# The load on an abrasive that holds an elastic pad off the wafer

A polishing pad pressed against a wafer with pressure $p$ traps one abrasive particle. The pad lifts around the particle and meets the wafer again on a circle of radius $c$. We show in two ways that a small particle then carries

$$F=2\pi p c^2,$$

twice the nominal load $\pi pc^2$ on the gap area. At each prompt, write down your answer before reading on.

## The model

The pad is a smooth, homogeneous, isotropic, linearly elastic half-space with Young's modulus $E$, Poisson's ratio $\nu$ and contact modulus $E^*=E/(1-\nu^2)$. The wafer is rigid and flat. There is no friction and no adhesion, and pressures are measured from the ambient pressure in the gap. The particle is at rest, so it pushes on pad and wafer with the same force $F$. "Small" means that its load on the pad is a point force at $r=0$, where $r$ is the distance from the particle in the wafer plane.

Let $w$ be the displacement of the pad surface away from the wafer, which is also the height of the gap. Let $P$ be the pressure of the wafer on the pad, positive in compression. Without the particle, $w=0$ and $P=p$. The surface is therefore deformed by the excess pressure

$$q=F\,\delta^2(\mathbf r)+P-p, \tag{1}$$

where $\delta^2$ is the delta function of the plane. Boussinesq's law for a half-space under normal load, in real space and for Fourier components of wave number $k$, is

$$w(\mathbf r)=\frac{1}{\pi E^*}\int\frac{q(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dA',\qquad \hat w=\frac{2\hat q}{E^*k}. \tag{2}$$

The two forms agree because the plane Fourier transform of $1/r$ is $2\pi/k$.

> **Predict.** Which of $w$ and $P$ vanishes inside the gap, and which outside? What sign must the other have?

The wafer cannot push where it does not touch, the pad cannot enter the wafer, and without adhesion the wafer cannot pull:

$$P=0,\ \ w\ge0\quad(r<c);\qquad w=0,\ \ P\ge0\quad(r>c). \tag{3}$$

Both derivations start from (1), (2) and (3).

## Route 1: solve for the gap and the contact pressure

We impose the two equalities in (3) for arbitrary $F$ and $c$, and then let the inequalities select the load.

### Step 1. Represent the fields

The Bessel function $J_0(kr)$ is a superposition of plane waves of wave number $k$. For axisymmetric fields, (2) therefore gives the Hankel integrals

$$w=\int_0^\infty A(k)J_0(kr)\,dk,\qquad q=\frac{E^*}{2}\int_0^\infty kA(k)J_0(kr)\,dk, \tag{4}$$

understood as distributions. We use two standard integrals, with $H$ the unit step:

$$\int_0^\infty J_0(kr)\sin kt\,dk=\frac{H(t-r)}{\sqrt{t^2-r^2}},\qquad \int_0^t\frac{rJ_0(kr)}{\sqrt{t^2-r^2}}\,dr=\frac{\sin kt}{k}.$$

Write the amplitude as a sine transform, $A(k)=\int_0^\infty\varphi(t)\sin kt\,dt$. The first integral turns the displacement into

$$w(r)=\int_r^\infty\frac{\varphi(t)}{\sqrt{t^2-r^2}}\,dt. \tag{5}$$

> **Predict.** What condition on $\varphi$ closes the gap for all $r>c$?

The displacement at $r$ collects values of $\varphi$ at $t>r$. Setting $\varphi=0$ for $t>c$ closes the gap.

### Step 2. Bring in the load

Define the Abel transform of the excess pressure,

$$g(t)=\int_0^t\frac{r\,q(r)}{\sqrt{t^2-r^2}}\,dr.$$

Insert (4), use the second Bessel integral, and invert the sine transform:

$$g(t)=\frac{E^*}{2}\int_0^\infty A(k)\sin kt\,dk=\frac{\pi E^*}{4}\varphi(t). \tag{6}$$

Hence $g=0$ for $t>c$.

> **Predict.** For $t<c$, the integral defining $g$ lies inside the gap, where $q$ is known. What do the point force and the term $-p$ contribute?

The point force contributes $\int rq\,dr=F/2\pi$ at $r=0$, where the kernel is $1/t$. The uniform term contributes $-p\int_0^t r\,dr/\sqrt{t^2-r^2}=-pt$. Thus

$$g(t)=\frac{F}{2\pi t}-pt\qquad(t<c). \tag{7}$$

### Step 3. Find the gap

Put $\varphi=4g/\pi E^*$ into (5) and integrate from $r$ to $c$:

$$w(r)=\frac{4}{\pi E^*}\left[\frac{F}{2\pi r}\arccos\frac rc-p\sqrt{c^2-r^2}\right]. \tag{8}$$

To examine the rim, set $r=c\cos\theta$. The bracket becomes $F\theta/(2\pi c\cos\theta)-pc\sin\theta$, so

$$\lim_{\theta\to0}\frac{w}{\theta}=\frac{2\,(F-2\pi pc^2)}{\pi^2E^*c}.$$

If $F$ were less than $2\pi pc^2$, the pad would enter the wafer just inside the rim. Therefore $F\ge2\pi pc^2$.

> **Predict.** Which condition in (3) is violated if $F$ is too large for the given $c$, and where?

### Step 4. Find the contact pressure

Abel's inversion formula, with $g=0$ beyond $c$, gives for $r>c$

$$q(r)=\frac{2}{\pi r}\frac{d}{dr}\int_0^c\frac{t\,g(t)}{\sqrt{r^2-t^2}}\,dt.$$

With (7) and the abbreviation $S=\sqrt{r^2-c^2}$, the integral equals

$$\frac{F}{2\pi}\arcsin\frac cr-\frac p2\left(r^2\arcsin\frac cr-cS\right).$$

Differentiate, using $d\arcsin(c/r)/dr=-c/(rS)$, and add $p$:

$$P(r)=\frac{2p}{\pi}\left[\arccos\frac cr+\frac{cS}{r^2}\right]+\frac{c\,(2\pi pc^2-F)}{\pi^2r^2S}. \tag{9}$$

At the rim the bracket vanishes and $1/S$ diverges. If $F$ exceeded $2\pi pc^2$, the wafer would have to pull on the pad just outside the rim. Therefore $F\le2\pi pc^2$, and together with Step 3,

$$\boxed{F=2\pi pc^2.} \tag{10}$$

### Step 5. Check the whole surface

With this load, (8) and (9) become

$$w=\frac{4pc}{\pi E^*}\left(\frac{\theta}{\cos\theta}-\sin\theta\right),\qquad P=\frac{2p}{\pi}\left[\arccos\frac cr+\frac{cS}{r^2}\right]. \tag{11}$$

The gap is positive for $0<\theta<\pi/2$, because $\theta>\sin\theta\cos\theta$. Both terms of $P$ are positive for $r>c$, and $P$ runs from zero at the rim to $p$ far away. All of (3) is satisfied.

The check in Step 5 can be read off the two profiles (11), plotted against $r/c$ for $F=2\pi pc^2$, with $w$ in units of $4pc/E^*$ and $P$ in units of $p$. The gap, which diverges as $1/r$ at the point force and is drawn from $r=c/5$ outward, closes tangentially at the rim. There the contact pressure rises steeply from zero, reaches 0.942 of $p$ at $r=2c$ and approaches $p$ from below, so each field vanishes where the other is positive.

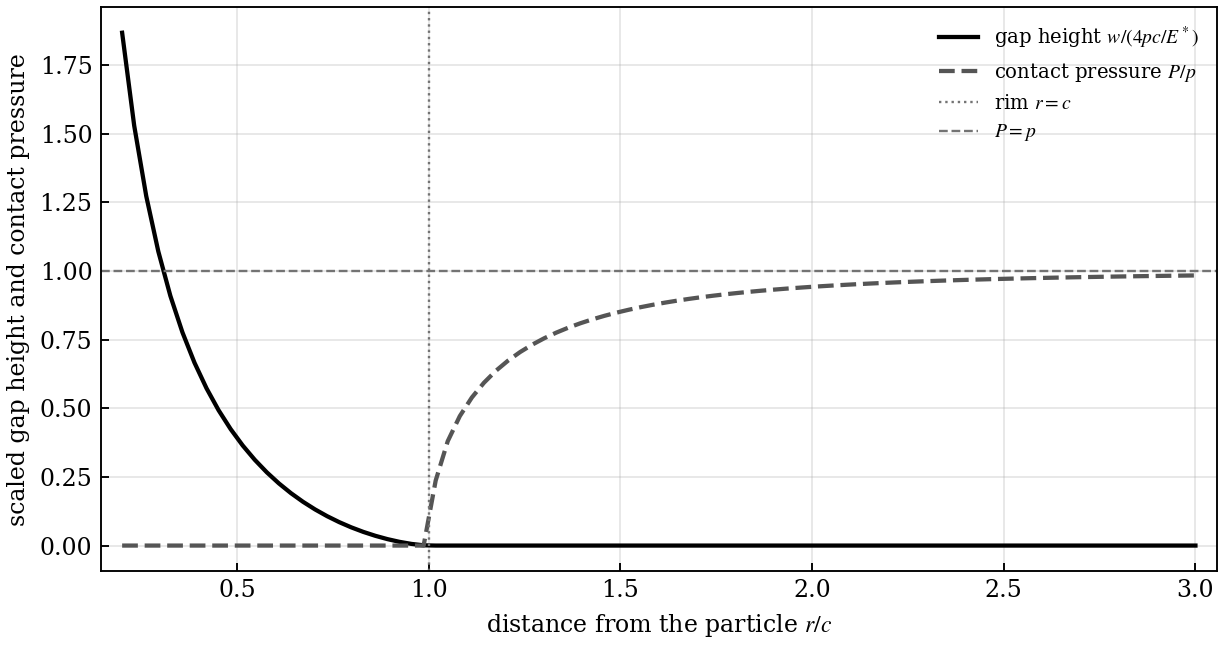

> **Predict.** Opening the gap takes a load $\pi pc^2$ off the wafer. Where does the other half of $F$ come from?

It comes from the surrounding contact. Inverting the Hankel integral (4) at $k=0$ gives $\int q\,dA=\pi E^*A(0)$, and $A(0)=0$ because $\sin kt$ vanishes there. Integrating (1) over the plane then yields

$$\int_{r>c}(p-P)\,dA=F-\pi pc^2=\pi pc^2.$$

The pad outside the rim, although still touching, sheds as much load as the gap does.

## Route 2: reciprocity and a maximum principle

This route uses none of (4) to (11). We compare the unknown contact state with a family of simple test states.

### Step 1. Build a test state

For any radius $b>0$, prescribe the displacement $w_b=\sqrt{b^2-r^2}$ for $r<b$ and $w_b=0$ outside. Its amplitude is immaterial, since a constant factor cancels from the reciprocal theorem below. The test state must obey (2), but need not obey (3).

To find the pressure $q_b$ that produces it, invert (2) as $\hat q=(E^*/2)\,k^2\,(\hat w/k)$. Multiplication by $k^2$ is the operator $-\nabla^2$ in the plane, and division by $k$ is convolution with $1/(2\pi r)$. Hence

$$q_b=-\frac{E^*}{4\pi}\nabla^2U,\qquad U(\mathbf r)=\int\frac{w_b(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dA'. \tag{12}$$

For $r<b$, take polar coordinates $(\rho,\psi)$ centred on the field point, with $\psi$ measured from the radial direction. The factor $\rho$ in $dA'=\rho\,d\rho\,d\psi$ cancels the denominator. What remains is the integral of $w_b$ along each chord through the point. A chord has half-length $\ell=\sqrt{b^2-r^2\sin^2\psi}$, and the profile of $w_b$ above it is a semicircle of area $\pi\ell^2/2$. Therefore

$$U=\int_0^\pi\frac\pi2\left(b^2-r^2\sin^2\psi\right)d\psi=\frac{\pi^2}{4}\left(2b^2-r^2\right).$$

> **Predict.** How does $q_b$ vary inside the circle? What is its sign outside?

Since $\nabla^2r^2=4$, the pressure inside is uniform:

$$q_b=q_0\equiv\frac{\pi E^*}{4}\qquad(r<b).$$

Outside the circle, $\rho$ does not reach zero, so we may differentiate under the integral in (12). In the plane $\nabla^2(1/\rho)=1/\rho^3$, which is positive. Thus $q_b<0$ for $r>b$.

### Step 2. Apply the reciprocal theorem

Betti's theorem for two states of one linearly elastic body, which here expresses the symmetry of the kernel in (2), reads

$$\int q\,w_b\,dA=\int q_b\,w\,dA.$$

On the left, insert (1). The point force meets $w_b(0)=b$, and $p$ multiplies the volume $2\pi b^3/3$ of a hemisphere:

$$\int q\,w_b\,dA=Fb-\frac{2\pi}{3}pb^3+\int_{r<b}P\,w_b\,dA.$$

On the right, introduce the unknown gap volume $V=\int w\,dA$:

$$\int q_b\,w\,dA=q_0V-\int_{r>b}(q_0-q_b)\,w\,dA.$$

Define $\Phi(b)=Fb-2\pi pb^3/3$. Equating the two sides gives

$$\Phi(b)=q_0V-\int_{r<b}P\,w_b\,dA-\int_{r>b}(q_0-q_b)\,w\,dA. \tag{13}$$

> **Predict.** What signs do the two integrals in (13) have? For which $b$ do both vanish?

### Step 3. Locate the maximum

Neither integral can be negative, because $P\ge0$, $w_b\ge0$, $w\ge0$ and $q_0-q_b>0$ on the respective domains. Hence $\Phi(b)\le q_0V$ for every $b$.

At $b=c$, the first integral covers the gap, where $P=0$, and the second covers the contact, where $w=0$. Hence $\Phi(c)=q_0V$. The true gap radius maximises $\Phi$, and

$$\Phi'(c)=F-2\pi pc^2=0,\qquad\text{so}\qquad\boxed{F=2\pi pc^2.}$$

In this route the factor 2 enters through the derivative of the hemisphere's volume, $2\pi b^2$, which is twice the area of its base.

The value of the maximum supplies the gap volume:

$$V=\frac{\Phi(c)}{q_0}=\frac{16\,pc^3}{3E^*}.$$

As a check between the routes, integrating the profile (11) gives $(8pc/E^*)(c^2-c^2/3)$, the same volume.

### Step 4. Give the particle a finite size

Let the particle press on the pad with an axisymmetric pressure $f(r)\ge0$ confined to $r\le a<c$, with total force $F$.

> **Predict.** At the same $p$ and $c$, does spreading the load raise or lower $F$?

In $\Phi$, the term $Fb$ becomes $\int f\,w_b\,dA$. The sign argument is unchanged, and $\Phi'(c)=0$ now reads

$$\int\frac{f(r)}{\sqrt{1-r^2/c^2}}\,dA=2\pi pc^2.$$

The weight multiplying $f$ lies between $1$ and $1/\sqrt{1-a^2/c^2}$, so

$$2\pi pc^2\sqrt{1-\frac{a^2}{c^2}}\ \le\ F\ \le\ 2\pi pc^2. \tag{14}$$

Spreading the load lowers $F$, and the point-force result is recovered as $a/c\to0$.

## A ceria particle under a stiff asperity

Represent a ceria particle by a rigid sphere of diameter 150 nm. Treat the pad asperity above it as the half-space of the model, with local pressure $p$ = 10 MPa. Assume a gap radius $c$ = 600 nm and a contact modulus $E^*$ = 1 GPa. The following numbers belong to this model.

> **Predict.** At fixed $p$ and $c$, which changes if $E^*$ is doubled: the load or the gap height?

The load (10) contains no modulus and stays the same, while the gap height (11) is halved.

| Quantity | Value |
|---|---|
| Nominal load on the gap, $\pi pc^2$ | 1.13 × 10⁻⁵ N |
| Particle load, $2\pi pc^2$ | 2.26 × 10⁻⁵ N |
| Gap height at $r=c/2$ | 9.38 nm |
| Pressure ratio $P/p$ at $r=2c$ | 0.942 |

The particle carries 128 times the nominal load on its own cross-section. Its contact with the pad lies within its radius, so we may take $a$ = 75 nm in (14). Within the linear model, spreading the load then lowers $F$ by at most 0.78 percent.

## What each route assumes

**Both routes** assume a static, smooth, linearly elastic half-space on a rigid flat wafer, without friction or adhesion. They take one isolated particle, a uniform pressure $p$ far from it, and a single circular gap at ambient pressure. Equation (10) takes the particle's load as a point force, and (14) replaces it for a load of finite radius.

**Route 1** also assumes axisymmetric fields that admit Hankel, sine and Abel transforms. It selects the load by applying the two inequalities at the rim. It then verifies them over the whole surface, so it shows that a state with a circular gap exists and supplies its gap profile and contact pressure.

**Route 2** assumes that such a state exists, with finite gap volume and finite work integrals in Betti's theorem. It uses reciprocity, the test displacement and the signs of $w$ and $P$ over the whole surface. It needs neither their profiles nor their behaviour at the rim, and it supplies the load, the gap volume and the bounds (14).